\paragraph{What is driven, and what is detected.}
Four rovibronic levels of a molecule take part. Levels 1, 2 and 3 form a cascade of rising energy, with transition angular frequencies $\omega_{21}$ and $\omega_{32}$. Level 4 is reached from level 3 by spontaneous emission with Einstein coefficient $A_{34}$, and this fluorescence is the signal. Two plane waves $\mathcal E_j\cos(\omega_jt-k_j\ell)$ travel along one axis with coordinate $\ell$. The probe ($j=1$) acts on the transition 1--2, and the coupling field ($j=2$) acts on the transition 2--3. The premises are these.
\begin{enumerate}
\item The interaction is of electric-dipole type and is taken in the rotating-wave approximation. The Rabi frequencies are $g=|\mu_{21}|\mathcal E_1/\hbar$ and $\Omega=|\mu_{32}|\mathcal E_2/\hbar>0$, where $\mu_{21}$ and $\mu_{32}$ are the dipole matrix elements along the polarisation.
\item The coupling field is resonant for a molecule at rest, $\omega_2=\omega_{32}$. The probe detuning is $\Delta=\omega_1-\omega_{21}$.
\item Each molecule keeps its velocity $v$ along the axis. The Doppler shift is taken to first order in $v$, and $v$ has a Maxwell distribution.
\item The populations of levels 2 and 3 decay at rates $2\gamma_2>0$ and $2\gamma_3>0$ into levels outside the cascade, level 4 among them. There is no other dephasing.
\item The probe is treated in lowest order, so that level 1 is undepleted, and the interaction lasts long enough for levels 2 and 3 to become stationary.
\end{enumerate}
Each level is at first a single state; the magnetic sublevels are added afterwards.

\paragraph{The geometry fits into one signed number.}
The wave numbers carry signs, and the axis is chosen so that $k_1>0$. A moving molecule sees the frequencies $\omega_j-k_jv$. With $K=k_1+k_2$, its one-photon and two-photon detunings are $\delta_2=\Delta-k_1v$ and $\delta_3=\Delta-Kv$. Define
\begin{equation}
x=-\frac{k_1}{k_2},\qquad u=-k_2v .
\end{equation}
Then $k_1=-xk_2$ and $K=(1-x)k_2$, so that
\begin{equation}\label{eq:det}
\delta_2=\Delta-xu,\qquad \delta_3=\Delta+(1-x)u .
\end{equation}
Co-propagating beams have $x<0$. Counter-propagating beams have $x=|k_1/k_2|=\lambda_2/\lambda_1>0$, where $\lambda_j$ are the wavelengths. The two Doppler shifts $k_1v$ and $Kv$ have opposite signs if and only if $0<x<1$, that is, for opposed beams of which the probe has the longer wavelength.

\paragraph{Why amplitudes suffice.}
By premise 4 nothing that decays returns to the cascade, so the decay can be written as an imaginary part of each level's energy. Measure energies from level 1, multiply the amplitude of level 2 by $e^{i(\omega_1-k_1v)t}$ and that of level 3 by $e^{i(\omega_1+\omega_2-Kv)t}$, and choose the phases of the states to make the couplings positive. With $c_1=1$ the Schr\"odinger equation becomes
\begin{equation}
\begin{aligned}
i\dot c_2&=-a\,c_2+\tfrac12\Omega\,c_3+\tfrac12 g, & a&=\delta_2+i\gamma_2,\\
i\dot c_3&=-b\,c_3+\tfrac12\Omega\,c_2, & b&=\delta_3+i\gamma_3 .
\end{aligned}
\end{equation}
Without the source term $g/2$ these equations make $|c_2|^2+|c_3|^2$ fall at the rate $2\gamma_2|c_2|^2+2\gamma_3|c_3|^2$, so every transient dies out. In the stationary state the second equation gives $c_3=\Omega c_2/2b$, and the first then gives
\begin{equation}\label{eq:amp}
c_2=\frac{g\,b}{2D},\qquad c_3=\frac{g\,\Omega}{4D},\qquad D=ab-\frac{\Omega^2}{4}.
\end{equation}
Every molecule that leaves through level 2 or 3 has absorbed one probe photon. The absorption rate is therefore $W=2\gamma_2|c_2|^2+2\gamma_3|c_3|^2$, and the signal rate is $S=A_{34}|c_3|^2$. Since $\mathrm{Im}(bD^*)=-\gamma_2|b|^2-\gamma_3\Omega^2/4$,
\begin{equation}\label{eq:rates}
W=-\frac{g^2}{2}\,\mathrm{Im}\frac{b}{D},\qquad S=\frac{A_{34}\,g^2\,\Omega^2}{16\,|D|^2}.
\end{equation}

\paragraph{Which molecules are resonant.}
Set the damping to zero for the moment. The response \eqref{eq:amp} is then resonant where $D=0$:
\begin{equation}\label{eq:res}
(\Delta-k_1v)\bigl(\Delta-(k_1+k_2)v\bigr)=\frac{\Omega^2}{4}.
\end{equation}
A molecule at rest has the Autler--Townes doublet $\Delta=\pm\Omega/2$. In a gas, each velocity that solves \eqref{eq:res} contributes at the given $\Delta$. By \eqref{eq:det} the condition is a quadratic in $u$,
\begin{equation}
-x(1-x)u^2+(1-2x)\Delta\,u+\Delta^2-\frac{\Omega^2}{4}=0,
\end{equation}
with discriminant
\begin{equation}
(1-2x)^2\Delta^2+4x(1-x)\Bigl(\Delta^2-\frac{\Omega^2}{4}\Bigr)=\Delta^2-x(1-x)\Omega^2 .
\end{equation}
For $x<0$ or $x>1$ this is positive at every $\Delta$, and two velocity groups are resonant. For $x=1$ the equation is linear and has a root at every $\Delta\neq0$. For $0<x<1$ there is no real root when $|\Delta|<G$, where
\begin{equation}\label{eq:gap}
G=\Omega\,\frac{\sqrt{-k_1(k_1+k_2)}}{|k_2|}=\Omega\sqrt{x(1-x)} .
\end{equation}
Thus an interval of detunings free of resonant molecules exists if and only if $0<x<1$. Its width is $2G=2\Omega\sqrt{x(1-x)}$. Because $4x(1-x)=1-(2x-1)^2$, this width is at most $\Omega$ and equals $\Omega$ at $x=1/2$.

\paragraph{What happens at the edges of the gap.}
Solving \eqref{eq:res} for $\Delta$ gives the two dressed-state resonances of one velocity group and their slopes:
\begin{equation}
\Delta_\pm=\Bigl(x-\frac12\Bigr)u\pm\frac12\sqrt{u^2+\Omega^2},\qquad
\frac{d\Delta_\pm}{du}=x-\frac12\pm\frac{u}{2\sqrt{u^2+\Omega^2}} .
\end{equation}
The last term runs through the open interval from $-1/2$ to $1/2$, so the slope has a zero if and only if $0<x<1$. The zero lies at
\begin{equation}\label{eq:turn}
u_\pm=\mp\frac{(2x-1)\,\Omega}{2\sqrt{x(1-x)}},\qquad \Delta_\pm(u_\pm)=\pm G .
\end{equation}
There $|c_3/c_2|^2=\Omega^2/4\delta_3^2=\delta_2/\delta_3=x/(1-x)$. The dressed state holds level 2 with weight $1-x$ and level 3 with weight $x$, and its mean wave number $(1-x)k_1+xK$ is zero. Molecules with neighbouring velocities therefore resonate at the same probe frequency, to first order in their velocity difference.

\paragraph{The velocity average, with the damping restored.}
For molecules of mass $m$ at temperature $T$, put $v_p=\sqrt{2k_BT/m}$ and $u_p=|k_2|v_p$. The Maxwell average of a rate, for example $S$, is
\begin{equation}\label{eq:maxwell}
\langle S\rangle=\frac{1}{\sqrt\pi\,u_p}\int_{-\infty}^{\infty}S\,e^{-u^2/u_p^2}\,du .
\end{equation}
If $D=0$, the product $ab=\Omega^2/4$ is real and positive, so $\mathrm{Im}\,a$ and $\mathrm{Im}\,b$ cannot both be positive. For real $u$ they equal $\gamma_2$ and $\gamma_3$, and hence $D$ has no real zero. Both rates \eqref{eq:rates} are thus finite and non-negative, and they fall at least as fast as $u^{-2}$.

The \emph{wide-Doppler limit} is $u_p\to\infty$ at fixed $\Delta$, $\Omega$, $x$, $\gamma_2$ and $\gamma_3$. By the monotone convergence theorem the Gaussian under the integral may be replaced by 1 in this limit. The leading terms of the averages are then $\langle W\rangle=\sqrt\pi\,g^2\mathcal W/(2k_1v_p)$ and $\langle S\rangle=A_{34}g^2\mathcal F/(16\sqrt\pi\,u_p)$, with the line shapes
\begin{equation}\label{eq:shapes}
\mathcal W=-\frac{|x|}{\pi}\int_{-\infty}^{\infty}\mathrm{Im}\frac bD\,du,\qquad
\mathcal F=\Omega^2\int_{-\infty}^{\infty}\frac{du}{|D|^2}.
\end{equation}
Without the coupling field $b/D=1/a$ and $\mathcal W=1$.

\paragraph{The substitution that makes both integrals elementary.}
For $x\ne1$ form the combinations
\begin{equation}
\begin{aligned}
z&=xb+(1-x)a=\Delta+i\Gamma, & \Gamma&=x\gamma_3+(1-x)\gamma_2,\\
w&=xb-(1-x)a=\xi+i\eta, & \eta&=x\gamma_3-(1-x)\gamma_2,
\end{aligned}
\end{equation}
where $\xi=(2x-1)\Delta+2x(1-x)u$. The velocity has dropped out of $z$, and $\xi$ can serve as the integration variable. From $z^2-w^2=4x(1-x)ab$ it follows that
\begin{equation}\label{eq:D}
D=\frac{s^2-w^2}{4x(1-x)},\qquad s^2=z^2-x(1-x)\Omega^2 .
\end{equation}
Write $s=s'+is''$ and choose the root with $s''\ge0$. The real and imaginary parts of $s^2$, and the definitions of $\Gamma$ and $\eta$, give
\begin{equation}\label{eq:parts}
\begin{gathered}
s'^2-s''^2=\Delta^2-\Gamma^2-x(1-x)\Omega^2,\qquad s's''=\Gamma\Delta,\\
\Gamma^2-\eta^2=4x(1-x)\gamma_2\gamma_3 .
\end{gathered}
\end{equation}
The zeros of $D$ lie at $\xi=\pm s-i\eta$. Their real parts differ by $2s'$, and their distances from the real axis are $p_1=|s''-\eta|$ and $p_2=|s''+\eta|$. Hence $|D|^{-2}$ is a product of two Lorentzians in $\xi$. The convolution of two Lorentzians is a Lorentzian whose half-width is the sum of theirs, so that
\begin{equation}\label{eq:conv}
\begin{aligned}
\mathcal F&=\int_{-\infty}^{\infty}\frac{8|x(1-x)|\,\Omega^2\,d\xi}{[(\xi-s')^2+p_1^2]\,[(\xi+s')^2+p_2^2]}\\
&=\frac{8\pi|x(1-x)|\,\Omega^2\,(p_1+p_2)}{p_1p_2\,[\,4s'^2+(p_1+p_2)^2\,]} .
\end{aligned}
\end{equation}
The value of $p_1+p_2$ depends on whether the two zeros lie on the same side of the real axis or on opposite sides.

\paragraph{Zeros on the same side: no doublet in the wide-Doppler limit.}
Let $x<0$ or $x\ge1$, which means $K\ge0$. For complex $v$ with $\mathrm{Im}\,v\le0$, both $\mathrm{Im}\,a=\gamma_2-k_1\mathrm{Im}\,v$ and $\mathrm{Im}\,b=\gamma_3-K\,\mathrm{Im}\,v$ are positive. So $D$ has no zero in the lower half of the $v$ plane. There $b/D$ is analytic and behaves as $-1/(k_1v)$ at large $|v|$. Closing the contour with a large lower semicircle gives $\int(b/D)\,dv=-i\pi/k_1$ between symmetric limits. Since $|x|\,|du|=k_1|dv|$, the result is $\mathcal W=1$: in the wide-Doppler limit the leading term of the averaged absorption does not depend on $\Omega$.

For $x\neq1$, $\xi$ is a real linear function of $v$, so both zeros lie on one side of the real $\xi$ axis as well. This requires $s''<|\eta|$, whence $p_1+p_2=2|\eta|$ and $p_1p_2=\eta^2-s''^2$. The denominator of \eqref{eq:conv} is four times the following product, which \eqref{eq:parts} evaluates:
\begin{equation}
\begin{aligned}
(\eta^2-s''^2)(\eta^2+s'^2)&=(\eta^2-\Gamma^2)(\Delta^2+\eta^2)-x(1-x)\Omega^2\eta^2\\
&=4|x(1-x)|\,\gamma_2\gamma_3\,(\Delta^2+L^2).
\end{aligned}
\end{equation}
The width $L$ defined by this line, and the resulting line shape, are
\begin{equation}\label{eq:lor}
L=|\eta|\sqrt{1+\frac{\Omega^2}{4\gamma_2\gamma_3}},\qquad
\mathcal F=\frac{\pi|\eta|\,\Omega^2}{\gamma_2\gamma_3\,(\Delta^2+L^2)} .
\end{equation}
At $x=1$, $b$ is independent of $u$, and $|D|^{-2}=|b|^{-2}|a-\Omega^2/4b|^{-2}$ is a single Lorentzian in $u$ of half-width $\gamma_2+\gamma_3\Omega^2/4|b|^2$. Its integral gives \eqref{eq:lor} again, with $\eta=\gamma_3$. For co-propagating beams, and for counter-propagating beams with $x\ge1$, the wide-Doppler signal is therefore one power-broadened Lorentzian at every $\Omega$.

\paragraph{Zeros on opposite sides: the doublet.}
Let $0<x<1$. Now $s^2=z^2-G^2$, and $\Gamma>|\eta|$ by \eqref{eq:parts}. The triangle inequality gives
\begin{equation}
2s''^2=|s^2|-\mathrm{Re}\,s^2\ge|z|^2-G^2-\mathrm{Re}\,z^2+G^2=2\Gamma^2 .
\end{equation}
So $s''>|\eta|$: the zero $s-i\eta$ lies above the real axis and the zero $-s-i\eta$ below it. For the absorption use $b=(z+w)/2x$ and \eqref{eq:D}, which give
\begin{equation}
x\,\frac bD\,du=\frac{z+w}{s^2-w^2}\,d\xi=-\frac{1}{2s}\left[\frac{z+s}{w-s}-\frac{z-s}{w+s}\right]d\xi .
\end{equation}
Between symmetric limits $1/(w-s)$ integrates to $i\pi$ and $1/(w+s)$ to $-i\pi$, so the whole integrates to $-i\pi z/s$. For the fluorescence insert $p_1+p_2=2s''$ and $p_1p_2=s''^2-\eta^2$ in \eqref{eq:conv}. The two line shapes are
\begin{equation}\label{eq:main}
\mathcal W=\mathrm{Re}\,\frac{z}{s},\qquad
\mathcal F=\frac{4\pi G^2\,s''}{|s|^2\,(s''^2-\eta^2)},
\end{equation}
where, in real terms,
\begin{equation}\label{eq:real}
\begin{aligned}
|s|^2&=\sqrt{(\Delta^2-\Gamma^2-G^2)^2+4\Gamma^2\Delta^2},\\
s''^2&=\tfrac12\bigl(|s|^2-\Delta^2+\Gamma^2+G^2\bigr).
\end{aligned}
\end{equation}
As the damping goes to zero, $\mathcal W$ tends to zero inside the gap \eqref{eq:gap} and to $|\Delta|/\sqrt{\Delta^2-G^2}$ outside it. With damping, $\mathcal W(0)=\Gamma/\sqrt{\Gamma^2+G^2}$, which is below the background value 1 for every $\Omega>0$.

\paragraph{What ``low threshold'' means.}
By \eqref{eq:real}, $\mathcal F$ is even in $\Delta$. It also tends to zero at large $|\Delta|$, since $|s|$ grows while $s''\ge\Gamma$. A minimum at $\Delta=0$ therefore implies a symmetric pair of maxima. Define the threshold $\Omega_{\rm th}$ as the Rabi frequency at which the curvature at the centre changes sign. With $s_0^2=\Gamma^2+G^2$, expansion of \eqref{eq:real} to second order in $\Delta$ gives
\begin{equation}
|s|^2=s_0^2+\frac{\Gamma^2-G^2}{s_0^2}\,\Delta^2,\qquad s''^2=s_0^2-\frac{G^2}{s_0^2}\,\Delta^2 .
\end{equation}
Put $\beta=\Gamma^2-\eta^2=4x(1-x)\gamma_2\gamma_3$, so that $s_0^2-\eta^2=\beta+G^2$. The logarithms of the three factors of $\mathcal F$ that depend on $\Delta$ add up, to the same order, to
\begin{equation}
\begin{aligned}
\ln\frac{\mathcal F(\Delta)}{\mathcal F(0)}&=\left[-\frac{G^2}{2s_0^4}-\frac{\Gamma^2-G^2}{s_0^4}+\frac{G^2}{s_0^2(\beta+G^2)}\right]\Delta^2\\
&=\frac{3G^4+\beta G^2-2\Gamma^2\beta}{2s_0^4\,(\beta+G^2)}\,\Delta^2 .
\end{aligned}
\end{equation}
The numerator is negative at $G=0$ and increases with $G^2$, so it has one positive root. The centre is a minimum for $\Omega>\Omega_{\rm th}$, where
\begin{equation}\label{eq:th}
\Omega_{\rm th}^2=\frac{\sqrt{\beta^2+24\,\Gamma^2\beta}-\beta}{6\,x(1-x)} .
\end{equation}
This threshold is fixed by the two decay rates and the wavelength ratio. It stays finite as the Doppler width grows without bound, whereas in the other geometries the same limit gives the single peak \eqref{eq:lor}.

\paragraph{For $G\gg\Gamma$ the maxima lie just outside the gap.}
Near the upper edge write $\Delta=G+\Gamma\cot\varphi$ with $0<\varphi<\pi$, so that $z-G=\Gamma e^{i\varphi}/\sin\varphi$. Let $G/\Gamma\to\infty$ at fixed $\varphi$. To leading order $s^2=(z+G)(z-G)$ becomes $2G\Gamma e^{i\varphi}/\sin\varphi$, and $\eta^2/s''^2$ tends to zero. Then
\begin{equation}
\mathcal F\propto\frac{1}{|s|^2s''}\propto\frac{\sin^{3/2}\varphi}{\sin(\varphi/2)},\qquad
\frac{d\ln\mathcal F}{d\varphi}=\frac{1-3\tan^2(\varphi/2)}{4\tan(\varphi/2)} .
\end{equation}
The maximum is at $\varphi=\pi/3$, where $\cot\varphi=1/\sqrt3$. Up to terms that vanish in this limit, the separation of the two maxima is
\begin{equation}\label{eq:sep}
\Delta_{\rm AT}=2\Omega\sqrt{x(1-x)}+\frac{2\Gamma}{\sqrt3},\qquad 0<x<1 .
\end{equation}

\paragraph{One cascade for each $M$.}
Let the levels now have angular momenta $J_1$, $J_2$, $J_3$, with no hyperfine structure and no static field. Let both beams be linearly polarised along the same direction, taken as the quantisation axis, and let the sublevels of level 1 be equally and incoherently populated. Both fields conserve the projection $M$, so the problem separates into independent cascades, one for each $M$. By the Wigner--Eckart theorem the dipole element of a line $J\to J'$ is a reduced element, independent of $M$, times a $3j$ symbol whose square is
\begin{equation}\label{eq:3j}
\begin{pmatrix}J'&1&J\\-M&0&M\end{pmatrix}^{2}=
\begin{cases}
\dfrac{(J+1)^2-M^2}{(J+1)(2J+1)(2J+3)}, & J'=J+1\ \text{(R)},\\[2ex]
\dfrac{M^2}{J(J+1)(2J+1)}, & J'=J\ \text{(Q)},\\[2ex]
\dfrac{J^2-M^2}{J(2J-1)(2J+1)}, & J'=J-1\ \text{(P)}.
\end{cases}
\end{equation}
With $J=J_2$, the coupling Rabi frequency $\Omega_M$ is thus proportional to $\sqrt{(J+1)^2-M^2}$ on an R line, to $|M|$ on a Q line and to $\sqrt{J^2-M^2}$ on a P line. Each gap $2G_M=2\Omega_M\sqrt{x(1-x)}$ scales in the same way. On a Q line the gaps are equally spaced and $M=0$ gives no signal; on R and P lines $M=0$ has the widest gap.

For a ${}^1\Sigma$--${}^1\Sigma$ transition the rotational functions are spherical harmonics, and the vibronic transition moment $\mu$ lies along the bond, at an angle $\theta$ to the field. The recurrence relation of the Legendre polynomials gives $\langle J+1,0|\cos\theta|J,0\rangle=(J+1)/\sqrt{(2J+1)(2J+3)}$. This fixes the constant for an R line:
\begin{equation}\label{eq:OmM}
\Omega_M=\frac{\mu\mathcal E_2}{\hbar}\sqrt{\frac{(J+1)^2-M^2}{(2J+1)(2J+3)}} .
\end{equation}
Let the fluorescence be summed over all directions and polarisations. By rotational invariance its rate $A_{34}$ is then the same for each $M$, and the total signal is proportional to
\begin{equation}\label{eq:sum}
\sum_M g_M^2\,\mathcal F(\Delta;\Omega_M),
\end{equation}
where $g_M^2$ follows from \eqref{eq:3j} applied to the probe line.

\paragraph{Numbers for a model of the Na$_2$ A--X scheme.}
Take a vapour of molecules of mass 46 amu at 500 K. Level 1 belongs to the X state, level 2 to the A state and level 3 to a higher state; level 4 is another level of the A state. The following are assumed parameters, and the results belong to this model. All states are ${}^1\Sigma$, with $J_1=3$, $J_2=2$ and $J_3=3$. The wavelengths are $\lambda_1$ = 750 nm and $\lambda_2$ = 600 nm. The lifetimes are $1/2\gamma_2$ = 10 ns and $1/2\gamma_3$ = 20 ns, and the vibronic moment of the coupling transition is $\mu$ = 2 D. The coupling beam has the intensity $\epsilon_0c\,\mathcal E_2^2/2$ = 100 W/cm$^2$, which gives $\mu\mathcal E_2/h$ = 276 MHz.

The thermal speed is $v_p$ = 425 m/s, and the Doppler width of the probe line (full width at half maximum) is $2\sqrt{\ln2}\,v_p/\lambda_1$ = 944 MHz. For opposed beams $x$ = 0.80, $\Gamma/2\pi$ = 4.77 MHz and $\eta/2\pi$ = 1.59 MHz. Equation \eqref{eq:th} gives $\Omega_{\rm th}/2\pi$ = 9.52 MHz. The table lists, in MHz, the Rabi frequencies \eqref{eq:OmM}, the gaps, the limiting separations \eqref{eq:sep} and the separations found by maximising $\mathcal F$ of \eqref{eq:main} numerically.
\begin{center}
\begin{tabular}{ccccc}
$|M|$ & $\Omega_M/2\pi$ & $2G_M/2\pi$ & $\Delta_{\rm AT}/2\pi$ & maxima of $\mathcal F$\\
\hline
0 & 140.1 & 112.1 & 117.6 & 116.5\\
1 & 132.1 & 105.7 & 111.2 & 110.0\\
2 & 104.5 & 83.6 & 89.1 & 87.6
\end{tabular}
\end{center}
All three Rabi frequencies lie above the threshold and below the Doppler width. By \eqref{eq:turn}, the gap edges of $M=0$ come from molecules of axial speed 63.1 m/s. Reversing the coupling beam changes the sign of $x$. In the wide-Doppler limit this replaces the $M=0$ doublet by the Lorentzian \eqref{eq:lor}, of half-width $L/2\pi$ = 219 MHz.

The probe is a P line, so $g_M^2\propto9-M^2$, and $|M|=0,1,2$ enter \eqref{eq:sum} with weights 9, 16 and 10. Let $\rho$ be the total signal at $\Delta=0$ divided by that at $\Delta/2\pi$ = 56.1 MHz, the $M=0$ gap edge for opposed beams. For opposed beams the wide-Doppler formula gives $\rho$ = 0.0638, and numerical integration of \eqref{eq:maxwell} at the finite temperature gives $\rho$ = 0.0635. For co-propagating beams the corresponding values are 1.08 and 1.09. At the same intensity, the centre signal of the model is thus less than a tenth of the signal at this detuning when the beams are opposed, and exceeds it when they travel together.

The probe detuning $\Delta$ is scanned in the figure, which shows the total signal \eqref{eq:sum} in the wide-Doppler limit for $x=\pm$0.80 at a coupling intensity of 100 W/cm$^2$, with all curves divided by the co-propagating signal at $\Delta=0$. Co-propagating beams give one broad peak, whereas opposed beams give a deep central minimum and one doublet for each $|M|$, with maxima just outside its gap. In the sum the $M=0$ and $|M|=1$ maxima merge, and $|M|=2$ forms a shoulder on the inner side of each peak.

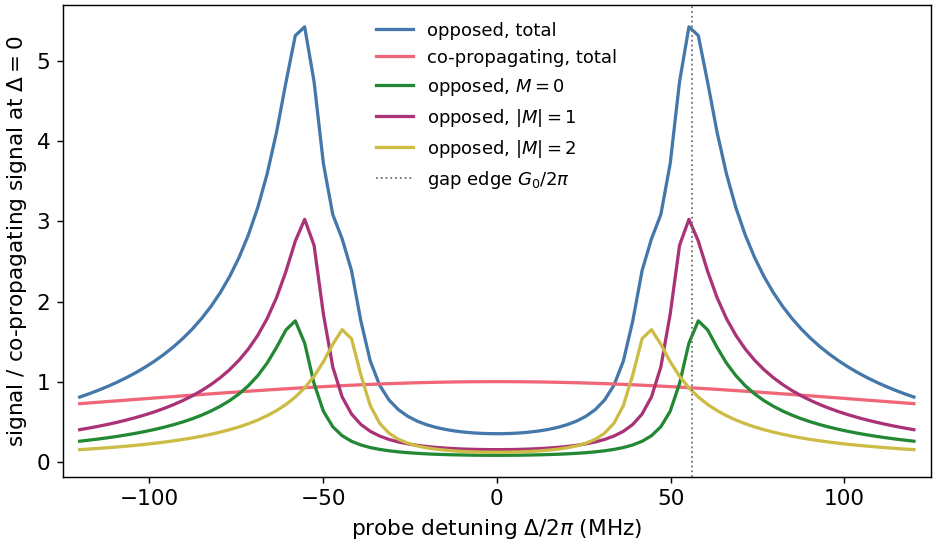

